# Drift velocity and fractional energy loss

Dear colleague,

An electron swarm in a uniform field settles at a drift velocity $W$ fixed by two demands on each electron: the field must replace the momentum that collisions remove, and it must replace the energy that they remove. For a constant mean free path $L$ and a constant mean fractional energy loss $d$ per collision, these demands give

$$W=\left(\frac d2\right)^{1/4}\left(\frac{eEL}{m}\right)^{1/2},\qquad \frac Wv=\left(\frac d2\right)^{1/2},$$

where $v$ is the random speed. I derive this below for a swarm with one common speed, then work out what a spread of speeds does to the coefficients, and finally put in the conditions of your mercury-vapour column.

## Premises and conventions

The charge of the electron is $-e$ with $e>0$, its mass is $m$, and $E$ is the magnitude of the field. The $z$ axis points along the force, against the field, so that the acceleration $a=eE/m$ and the drift velocity $W=\langle v_z\rangle$ are both positive. Angle brackets denote an average over the electrons. The premises are these.

1. The field and the gas are uniform and steady, and the swarm has reached a steady state. Electrons are neither created nor lost, and they do not collide with one another.
2. The gas is cold: its atoms are at rest before each collision. An electron of speed $v$ then collides at the rate $v/L$, with $L$ independent of $v$.
3. Scattering is isotropic, so that the mean velocity just after a collision is zero.
4. A collision at kinetic energy $\tfrac12mv^2$ removes on average the energy $d\cdot\tfrac12mv^2$, with $d$ independent of $v$ and $d\ll1$.

## The two balances

**Momentum.** The field gives each electron momentum at the rate $ma$. By premise 3, a collision removes on average the whole momentum $mv_z$ that the electron carried into it. Such collisions occur at the rate $v/L$, so the mean loss rate is $m\langle v\,v_z\rangle/L$. In the steady state gain equals loss:

$$a=\frac{\langle v\,v_z\rangle}{L}. \tag{1}$$

**Energy.** The field does work on an electron at the rate $ma\,v_z$, on average $maW$. By premises 2 and 4, the loss rate at speed $v$ is $(v/L)\,d\,\tfrac12mv^2$. Hence

$$aW=\frac{d}{2L}\,\langle v^3\rangle. \tag{2}$$

Both balances contain averages of products. To turn them into equations for $W$ and a speed, one needs a statement about how the speeds are distributed.

## One common speed

The simplest such statement is a closure: all electrons have the same speed $v$, and their directions are slightly biased towards $+z$. Then $v$ can be taken out of the averages, so that $\langle v\,v_z\rangle=vW$ and $\langle v^3\rangle=v^3$. The balances become

$$a=\frac{vW}{L},\qquad aW=\frac{d\,v^3}{2L}. \tag{3}$$

Insert $a$ from the first equation into the second:

$$\frac{vW^2}{L}=\frac{d\,v^3}{2L}.$$

Multiplying by $L/v$ gives $W^2=(d/2)v^2$. Both speeds are positive, so

$$\frac Wv=\left(\frac d2\right)^{1/2}. \tag{4}$$

The ratio of drift to speed thus depends on the energy loss alone; field and mean free path have dropped out. To find $W$ itself, write $v=W(2/d)^{1/2}$ and use this in $vW=aL$:

$$W^2\left(\frac2d\right)^{1/2}=aL .$$

Solving for $W$ and restoring $a=eE/m$,

$$W=\left(\frac d2\right)^{1/4}\left(\frac{eEL}{m}\right)^{1/2}. \tag{5}$$

Dividing (5) by (4) gives the speed,

$$v=\left(\frac2d\right)^{1/4}\left(\frac{eEL}{m}\right)^{1/2}, \tag{6}$$

and from it the kinetic energy

$$\varepsilon=\tfrac12mv^2=\frac{eEL}{\sqrt{2d}}. \tag{7}$$

In this closure $v$ is the total speed. The part of $v^2$ that belongs to the drift is $W^2=(d/2)v^2$, so the random part is $v^2(1-d/2)$. To leading order in $d$, the total speed and the random speed are therefore the same, and (4) is the ratio of drift to random speed.

The opposite roles of $d$ in (5) and (6) have a direct mechanical reason. A smaller energy loss lets the electrons become faster. Faster electrons cover the same mean free path in less time, so the field has less time to build up directed velocity between collisions. The drift falls while the speed rises, and their product stays at $vW=aL$.

The plot below shows $v$ and $W$ from (6) and (5) against $d$, both in units of $(aL)^{1/2}$, with the field and the mean free path held fixed. On logarithmic axes they are straight lines of opposite slope, and the gap between them widens as $d$ decreases.

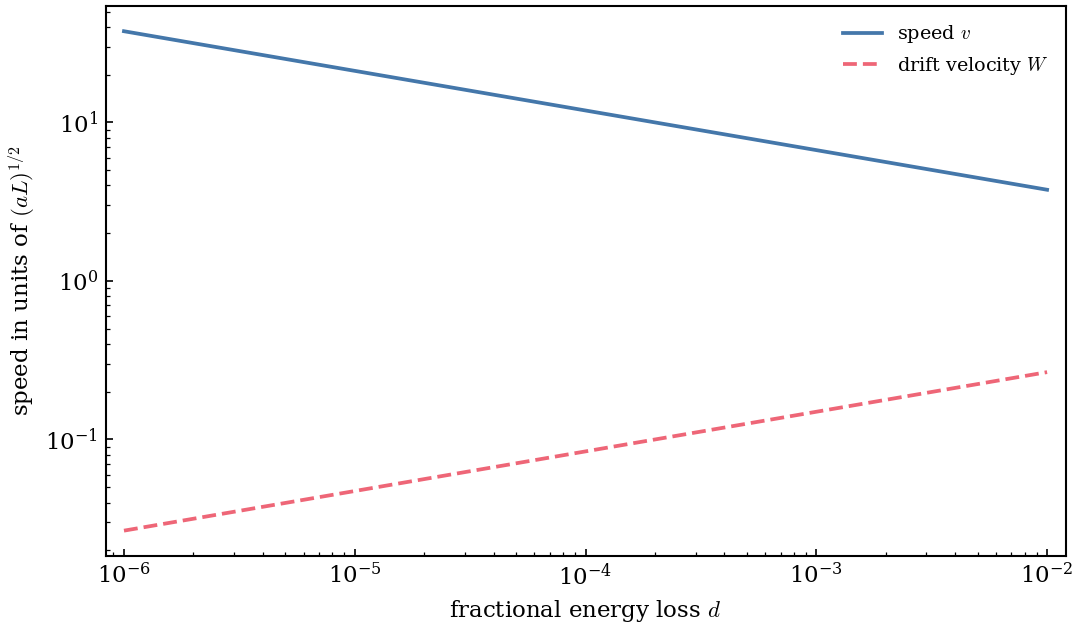

## What the scaling says about a measurement

Let the gas have number density $N$ and let the electrons have a constant cross-section $\sigma$, so that $L=1/(N\sigma)$. Equation (5) then reads

$$W=\left(\frac d2\right)^{1/4}\left(\frac{e}{m\sigma}\,\frac EN\right)^{1/2}.$$

The drift velocity depends on field and density through $E/N$. A fourfold field at fixed density doubles $W$, and the mobility $W/E$ falls as $E^{-1/2}$. The power $eEW$ that each electron passes to the gas rises as $E^{3/2}$.

If you measure $W$ and know $E$ and $L$, you can solve (5) for the energy loss:

$$d=2\left(\frac{mW^2}{eEL}\right)^2. \tag{8}$$

Taking the logarithm and then small changes,

$$\frac{\delta d}{d}=4\,\frac{\delta W}{W}-2\,\frac{\delta E}{E}-2\,\frac{\delta L}{L}.$$

A small relative error in the drift velocity therefore appears four times as large in the inferred energy loss. Conversely, a small relative error in an assumed $d$ enters the predicted drift velocity with a factor of one quarter.

## The energy loss in elastic collisions

For elastic collisions $d$ follows from mechanics. Let an electron with velocity $\mathbf v$ hit an atom of mass $M$ at rest. The centre of mass moves with velocity $m\mathbf v/(m+M)$. In the centre-of-mass frame the electron has speed $Mv/(m+M)$ before the collision. Conservation of momentum and energy leaves this speed unchanged and turns its direction into a unit vector $\mathbf n$. Back in the laboratory frame,

$$\mathbf v'=\frac{m\mathbf v+Mv\,\mathbf n}{m+M}.$$

With $\chi$ the angle between $\mathbf n$ and $\mathbf v$, squaring gives

$$v'^2=v^2\,\frac{m^2+M^2+2mM\cos\chi}{(m+M)^2}.$$

Subtract this from $v^2$ and divide by $v^2$. Since $(m+M)^2-m^2-M^2=2mM$, the fractional energy loss is

$$\frac{v^2-v'^2}{v^2}=\frac{2mM}{(m+M)^2}\,(1-\cos\chi).$$

For scattering that is isotropic in the centre-of-mass frame, $\cos\chi$ averages to zero. Hence

$$d=\frac{2mM}{(m+M)^2}\simeq\frac{2m}{M}, \tag{9}$$

where the last form is the leading order in $m/M$. The same average gives $\langle\mathbf v'\rangle=m\mathbf v/(m+M)$. The fraction of momentum that survives a collision is thus of order $m/M$, and premise 3 holds to leading order. Inserting (9) into (4) gives

$$\frac Wv=\left(\frac mM\right)^{1/2}.$$

## How the swarm reaches this state

A steady solution describes your column if the swarm returns to it after a disturbance, and if the column is uniform for long enough while it does so. Keep the loss rates of (3) and restore the time derivatives:

$$\dot W=a-\frac{vW}{L},\qquad \dot v=\frac{aW}{v}-\frac{d\,v^2}{2L}.$$

The second equation is the energy balance divided by $mv$. Now add small deviations $\delta W$ and $\delta v$ to the steady values, and let $\nu=v/L$ be the steady collision rate. At the steady state $a/v=W/L=\nu\sqrt{d/2}$ and $aW/v^2=\nu d/2$. To first order in the deviations,

$$\frac{d}{dt}\begin{pmatrix}\delta W\\ \delta v\end{pmatrix}
=\nu\begin{pmatrix}-1&-\sqrt{d/2}\\ \sqrt{d/2}&-3d/2\end{pmatrix}
\begin{pmatrix}\delta W\\ \delta v\end{pmatrix}.$$

In the lower right entry, $-d/2$ comes from the work of the field and $-d$ from the collisions. For deviations proportional to $e^{\lambda\nu t}$, the characteristic equation is

$$\lambda^2+\left(1+\tfrac32d\right)\lambda+2d=0. \tag{10}$$

The sum of the two roots is negative and their product is positive, so both roots have negative real parts and the steady state is stable. For small $d$ one root is $-1$ to leading order: directed momentum relaxes in about one collision time. In the other root $\lambda^2$ is of higher order than $\lambda$, which leaves $\lambda=-2d$. The energy therefore relaxes in the time

$$\tau=\frac{1}{2d\,\nu}=\frac{L}{2d\,v},$$

that is, in $1/(2d)$ collisions. During this time the swarm drifts the distance

$$\ell=W\tau=\frac{L}{2d}\left(\frac d2\right)^{1/2}=\frac{L}{2\sqrt{2d}}=\frac{\varepsilon}{2eE}, \tag{11}$$

where the last step uses (7). For the local field to set the drift velocity, the field and the gas density must vary little over $\ell$.

## A spread of speeds

The closure of one common speed can now be replaced by a calculation. Let $\bar v=\langle v\rangle$ be the mean speed, and define two pure numbers that carry the shape of the distribution:

$$\kappa_1=\frac{\langle v\,v_z\rangle}{\bar v\,W},\qquad \kappa_3=\frac{\langle v^3\rangle}{\bar v^3}.$$

Balances (1) and (2) become $aL=\kappa_1\bar vW$ and $aLW=\tfrac d2\kappa_3\bar v^3$. Eliminating $aL$ gives the ratio, and eliminating $\bar v$ gives the drift velocity:

$$\frac{W}{\bar v}=\left(\frac{\kappa_3}{\kappa_1}\right)^{1/2}\left(\frac d2\right)^{1/2},\qquad
W=\left(\frac{\kappa_3}{\kappa_1^3}\right)^{1/4}\left(\frac d2\right)^{1/4}(aL)^{1/2}. \tag{12}$$

If $\kappa_1$ and $\kappa_3$ are constants, the powers in (4) and (5) survive and the coefficients alone change. To find the constants, let $\theta$ be the angle between $\mathbf v$ and the $z$ axis, and write the density of electrons in velocity space as

$$f=f_0(v)+f_1(v)\cos\theta .$$

Each further angular term is produced by the field from the one before it and carries another factor of order $aL/v^2$. By (6) this factor is of order $\sqrt d$, so the expansion may stop here at leading order in $d$. I also take the loss in each single collision to be at most a fixed multiple of $d$ times the energy; the elastic loss above has the maximum $2d$, at $\cos\chi=-1$.

**The directed part.** The field changes $f$ at a fixed velocity at the rate $-a\,\partial f/\partial v_z$, whose leading part is $-a\cos\theta\,f_0'$. Collisions remove the directed part at the rate $(v/L)f_1\cos\theta$, and the isotropically scattered electrons return none of it. In the steady state the two rates add to zero:

$$f_1=-\frac{aL}{v}\,f_0'. \tag{13}$$

**The isotropic part.** Consider the sphere of radius $v$ in velocity space. The field pushes electrons outward through it at the rate

$$\int a\cos\theta\,f\,v^2\,d\Omega=\frac{4\pi}{3}\,a\,v^2f_1 .$$

A fractional energy loss $d$ lowers the speed by $(d/2)v$ to leading order, and collisions come at the rate $v/L$. They carry electrons inward at the rate $4\pi v^2f_0\cdot d\,v^2/(2L)$. In the steady state the number of electrons inside the sphere is constant, so the two rates are equal:

$$\frac{a f_1}{3}=\frac{d\,v^2}{2L}\,f_0. \tag{14}$$

Insert (13) into (14) and solve for the logarithmic derivative:

$$\frac{f_0'}{f_0}=-\frac{3d}{2a^2L^2}\,v^3 .$$

Integration gives the Druyvesteyn distribution,

$$f_0\propto\exp\left(-\frac{v^4}{b^4}\right),\qquad b^4=\frac{8a^2L^2}{3d}. \tag{15}$$

**The averages.** With the substitution $s=(v/b)^4$,

$$\int_0^\infty v^n e^{-v^4/b^4}\,dv=\frac{b^{n+1}}{4}\,\Gamma\!\left(\frac{n+1}{4}\right).$$

Write $G=\Gamma(3/4)$. The weight for an average over speeds is $v^2f_0$, so

$$\bar v=\frac bG,\qquad \langle v^3\rangle=\frac{\sqrt\pi}{2}\,\frac{b^3}{G}.$$

For the drift, the angular average of $\cos^2\theta$ is $1/3$. Using (13) and integrating by parts,

$$W=\frac{\int v^3f_1\,dv}{3\int v^2f_0\,dv}
=-\frac{aL}{3}\,\frac{\int v^2f_0'\,dv}{\int v^2f_0\,dv}
=\frac{2aL}{3}\left\langle\frac1v\right\rangle=\frac{2\sqrt\pi}{3G}\,\frac{aL}{b}.$$

Since (1) gives $\langle v\,v_z\rangle=aL$, the shape numbers are

$$\kappa_1=\frac{aL}{\bar vW}=\frac{3G^2}{2\sqrt\pi},\qquad \kappa_3=\frac{\sqrt\pi}{2}\,G^2 .$$

They are indeed constants, with the values 1.27 and 1.33. Equation (12) becomes

$$\frac{W}{\bar v}=\left(\frac\pi3\right)^{1/2}\left(\frac d2\right)^{1/2},\qquad
W=C\left(\frac d2\right)^{1/4}\left(\frac{eEL}{m}\right)^{1/2},\qquad
C=\frac{1}{G}\left(\frac{4\pi^2}{27}\right)^{1/4}. \tag{16}$$

The coefficient of the ratio is 1.02, and $C$ is 0.897. The ratio lies closer to its one-speed value than the drift velocity does. The scaling laws (4) and (5) thus hold with the same powers for the kinetic distribution, and (16) supplies its coefficients.

## Your mercury-vapour column

Take the low-field positive column of the mercury lamp on your resist-curing bench, with the vapour at 1 Torr and 450 K and an axial field of 0.2 V/cm. The atomic mass is 200.59 amu. For the model I assume a constant cross-section of 20 Å$^2$ and elastic collisions throughout. The drift velocities and energies below are therefore those of the model.

The ideal-gas law gives the density $N=p/(k_BT)$, which is 2.15 × 10²² m$^{-3}$, and the mean free path $L=1/(N\sigma)$ is 0.233 mm. From (9), the fractional energy loss is $d=2m/M$, or 5.47 × 10⁻⁶. The results follow in order.

| Quantity | Equation | Value |
|---|---|---|
| Ratio $W/v$ | (4) | 0.00165 |
| Drift velocity $W$, one speed | (5) | 1160 m/s |
| Speed $v$ | (6) | 7.04 × 10⁵ m/s |
| Kinetic energy $\varepsilon$ | (7) | 1.41 eV |
| Relaxation length $\ell$ | (11) | 3.52 cm |
| Drift velocity $W$, kinetic | (16) | 1040 m/s |

The mean thermal energy of the atoms, $\tfrac32k_BT$, is 4.13 percent of $\varepsilon$; the cold-gas premise sets it to zero. An electron needs $1/(2d)$, or 9.14 × 10⁴, collisions to adjust its energy, and the swarm drifts 3.52 cm meanwhile. Place your drift probes in a stretch of column whose field and density are uniform over more than that length, and compare their reading with the kinetic value of 1040 m/s.